# Which resistance is worth removing?

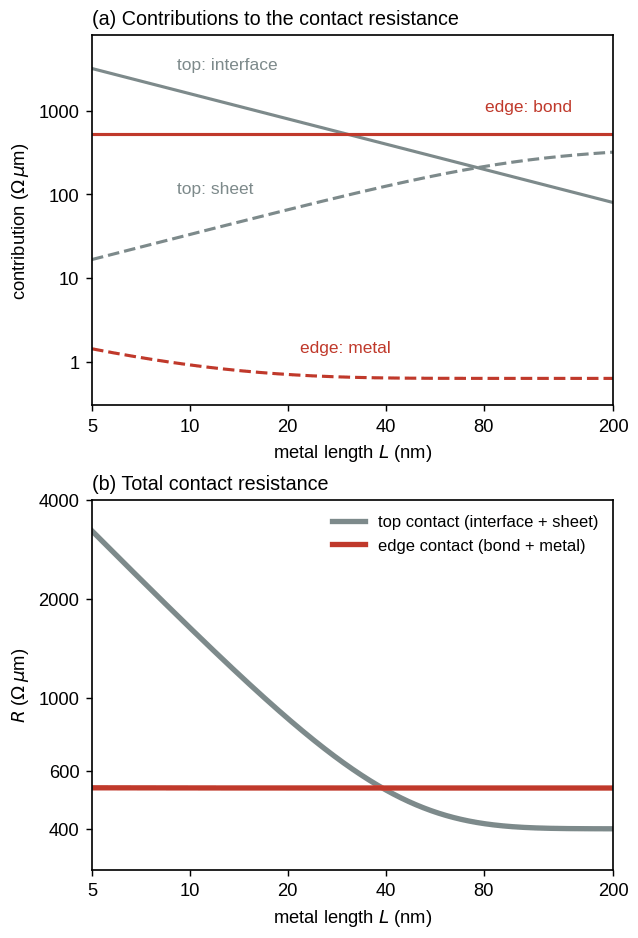

The curves come from a model of metal contacts to a thin conducting sheet, with round parameter values. In a top contact, current passes from the sheet up into the metal lying over it. In an edge contact, it passes through a bond at the sheet's end. $L$ is the metal's length along the current, and resistances are multiplied by the contact's width.

Suppose you could remove the resistance of one material, leaving the interface and the bond unchanged. **Which change would cut that contact's total resistance by more than half?**

**A.** Perfectly conducting metal in a 5 nm edge contact

**B.** A perfectly conducting sheet under a 10 nm top contact

**C.** A perfectly conducting sheet under a 200 nm top contact

**D.** A perfectly conducting sheet under a 40 nm top contact

## Answer: C

At the right-hand end of panel (a), compare the two grey lines. The sheet supplies about four fifths of the total, so removing its resistance would leave only about one fifth.

This also explains the flat grey curve in panel (b). Sheet resistance makes most of the current leave near the front of a long contact, so extra length helps little. With a perfect sheet, the whole covered area would share the current, and the total would follow the solid grey line downwards.

**Why the others fail**

- **A:** The metal's contribution does rise as $L$ shrinks, but at 5 nm it is still only about 1 Ω µm, beside a bond of more than 500. The saving is below 1%.
- **B:** The sheet gives roughly 30 Ω µm out of about 1600, so the saving is about 2%. Nearly all the resistance is at the interface.
- **D:** The sheet now matters, with roughly 125 Ω µm out of about 525. That is still only a quarter.

For a top contact, the saving passes one half where the two grey lines in panel (a) cross. Read that length from the axis: only longer contacts would gain more than half from a perfect sheet.